## Minimum catalyst size for electroless ignition

An isolated palladium particle on an insulator has no external circuit, so its anodic and cathodic currents must balance on its own surface. In an air-saturated hypophosphite nickel bath, oxygen reduction competes with nickel deposition for the electrons released by the reductant. This competition sets a minimum particle radius.

### The model and its threshold

The particle is a smooth hemisphere of radius $r$ at uniform potential $E$. Anodic current densities are positive. Three reactions are admitted:

- Hypophosphite oxidation is under kinetic control, with $j_\mathrm{R}(E)\propto \exp(\beta FE/RT)$ and $\beta>0$. Its value at the nickel equilibrium potential $E_\mathrm{eq}$ is called $i_\mathrm{R}$.
- Nickel deposits for $E<E_\mathrm{eq}$, with a current density $j_\mathrm{Ni}<0$ whose magnitude grows as $E$ falls. For $E\ge E_\mathrm{eq}$ the bare particle has no nickel to dissolve, and $j_\mathrm{Ni}=0$.
- Oxygen is reduced with four electrons at its diffusion limit, with current density $-i_\mathrm{O}$.

Oxygen diffuses in steady state through still solution, with diffusion coefficient $D$ and bulk concentration $c$. Its concentration is zero at the particle, and no oxygen crosses the insulator. The radial profile

$$c(\rho)=c\left(1-\frac{r}{\rho}\right)$$

satisfies these conditions. Its gradient at $\rho=r$ is $c/r$, so

$$i_\mathrm{O}=\frac{4FDc}{r}.$$

The particle settles where $j_\mathrm{R}(E)+j_\mathrm{Ni}(E)-i_\mathrm{O}=0$. The left side increases with $E$. The balance therefore lies below $E_\mathrm{eq}$, where nickel deposits, if and only if the left side is positive at $E_\mathrm{eq}$. Since $j_\mathrm{Ni}(E_\mathrm{eq})=0$, this means $i_\mathrm{R}>i_\mathrm{O}$, or

$$\boxed{r>r_\mathrm{min}=\frac{4FDc}{i_\mathrm{R}}}$$

At $E_\mathrm{eq}$, the reductant current scales with area, $r^2$, whereas the oxygen current scales with $r$. A small particle therefore receives too much oxygen per unit area to start plating.

### Question

A model bath at 330 K has the assumed values $D=$ 4 × 10⁻⁹ m²/s, $c=$ 0.15 mol/m³, $i_\mathrm{R}=$ 5 mA/cm² and $\beta=$ 0.5. A palladium hemisphere of radius 3 µm is placed in it. Starting from this bath each time, one condition is changed:

1. Purging lowers the oxygen concentration to 0.2 of its initial value.
2. The activity of free nickel ions is lowered to 0.1 of its initial value, with the reductant kinetics at fixed potential unchanged.
3. The bath is heated to 340 K and stays saturated at the same oxygen partial pressure.
4. Stirring holds the oxygen concentration at $c$ at a distance $\delta=$ 20 µm from the particle surface.

In which direction does $r_\mathrm{min}$ move, by how much, and does the particle ignite?

### Prediction by reasoning

**Purging** reduces the oxygen current in proportion to $c$ and leaves $i_\mathrm{R}$ unchanged. The threshold falls by the same factor as the concentration.

**Diluting nickel ions** leaves the oxygen supply unchanged but lowers $E_\mathrm{eq}$. The reductant must now sustain the oxygen current at a more negative potential, where it oxidises more slowly. The threshold rises, even though the nickel concentration does not appear explicitly in the boxed formula.

**Heating** acts on three quantities. Faster diffusion raises the threshold, while lower oxygen solubility and faster reductant oxidation reduce it. The model assumes an activation energy $E_D=$ 15 kJ/mol for diffusion, an apparent activation energy $E_\mathrm{R}=$ 60 kJ/mol for $i_\mathrm{R}$, and a heat $Q=$ 10 kJ/mol released when oxygen dissolves. The value of $E_\mathrm{R}$ includes the shift of $E_\mathrm{eq}$ with temperature. Because $E_\mathrm{R}+Q>E_D$, the threshold falls.

**Stirring** shortens the diffusion path of oxygen. The reductant is under kinetic control, so $i_\mathrm{R}$ does not change. The threshold rises.

### Calculation

The initial threshold is

$$r_0=\frac{4FDc}{i_\mathrm{R}},$$

which gives 4.63 µm. The particle is smaller than this and does not ignite.

**1. Purging.** The threshold is proportional to $c$. Its new value is 0.926 µm, and the particle ignites.

**2. Nickel dilution.** For the two-electron nickel couple, the Nernst equation gives

$$\Delta E_\mathrm{eq}=\frac{RT}{2F}\ln\frac{a'}{a},$$

where $a$ and $a'$ are the initial and final ion activities. The shift is −32.7 mV. Inserting it into the exponential rate law gives

$$\frac{i_\mathrm{R}'}{i_\mathrm{R}}=\left(\frac{a'}{a}\right)^{\beta/2},\qquad
\frac{r_\mathrm{min}'}{r_0}=\left(\frac{a'}{a}\right)^{-\beta/2}.$$

The threshold rises by a factor of 1.78, and the particle remains inactive.

**3. Heating.** The Arrhenius laws give $D\propto e^{-E_D/RT}$ and $i_\mathrm{R}\propto e^{-E_\mathrm{R}/RT}$. With constant $Q$, the van 't Hoff equation gives $c\propto e^{Q/RT}$. Hence, for heating from $T_0$ to $T_1$,

$$\frac{r_\mathrm{min}'}{r_0}=\exp\left[\frac{E_\mathrm{R}-E_D+Q}{R}\left(\frac1{T_1}-\frac1{T_0}\right)\right].$$

The bracket is negative. The threshold changes by a factor of 0.555, which is enough for the particle to ignite.

**4. Stirring.** The radial solution with zero concentration at $r$ and concentration $c$ at $r+\delta$ has the surface gradient $c(1/r+1/\delta)$. The ignition condition becomes

$$i_\mathrm{R}>4FDc\left(\frac1r+\frac1\delta\right)
\quad\Longleftrightarrow\quad
1>\frac{r_0}{r}+\frac{r_0}{\delta}.$$

For $\delta>r_0$, this gives

$$r_\mathrm{min}'=\frac{r_0}{1-r_0/\delta}.$$

For $\delta\le r_0$, no radius satisfies the condition. Here $\delta>r_0$, and the threshold rises to 6.03 µm. The particle remains inactive.

| Condition | $r_\mathrm{min}$ (µm) | $r_\mathrm{min}/r_0$ | Particle ignites? |
|---|---:|---:|---|
| Initial bath | 4.63 | 1 | No |
| Oxygen purged | 0.926 | 0.200 | Yes |
| Nickel ions diluted | 8.24 | 1.78 | No |
| Bath heated | 2.57 | 0.555 | Yes |
| Bath stirred | 6.03 | 1.30 | No |

The stirring factor depends on the bath, because it contains $r_0/\delta$. If the same stirring is applied after the purge, $r_0$ must be replaced by the purged threshold. Stirring then multiplies that threshold by 1.05, compared with 1.30 in the air-saturated bath. Removing oxygen thus lowers the minimum size and also weakens its response to stirring.

The threshold of the air-saturated bath climbs steeply as $\delta$ shrinks towards $r_0$, whereas that of the purged bath rises far less and stays below the radius of the given particle. Both stirred thresholds are plotted against $\delta$ at 330 K, with $D$ and $i_\mathrm{R}$ fixed at their initial values and the oxygen concentration of the purged bath at 0.2 of that in the air-saturated one.

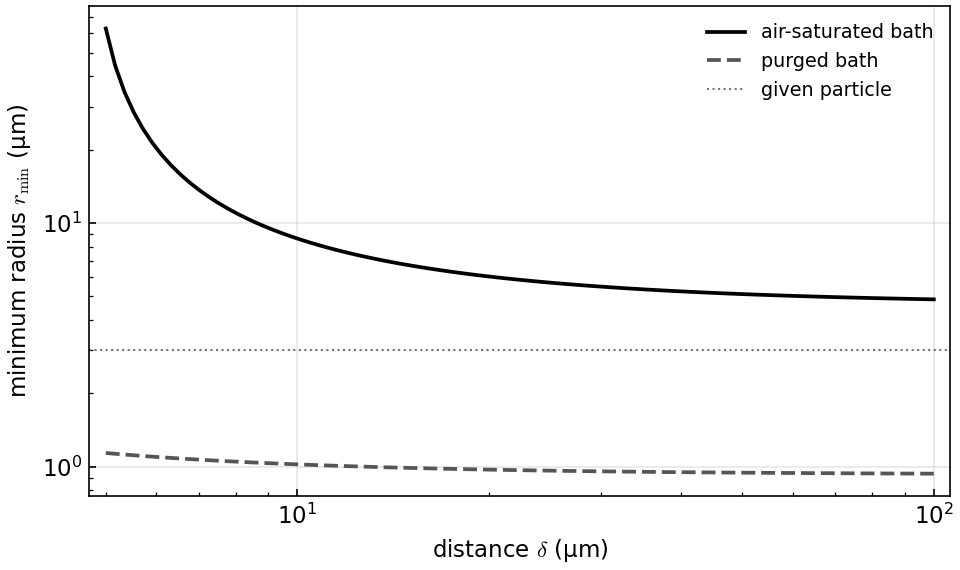

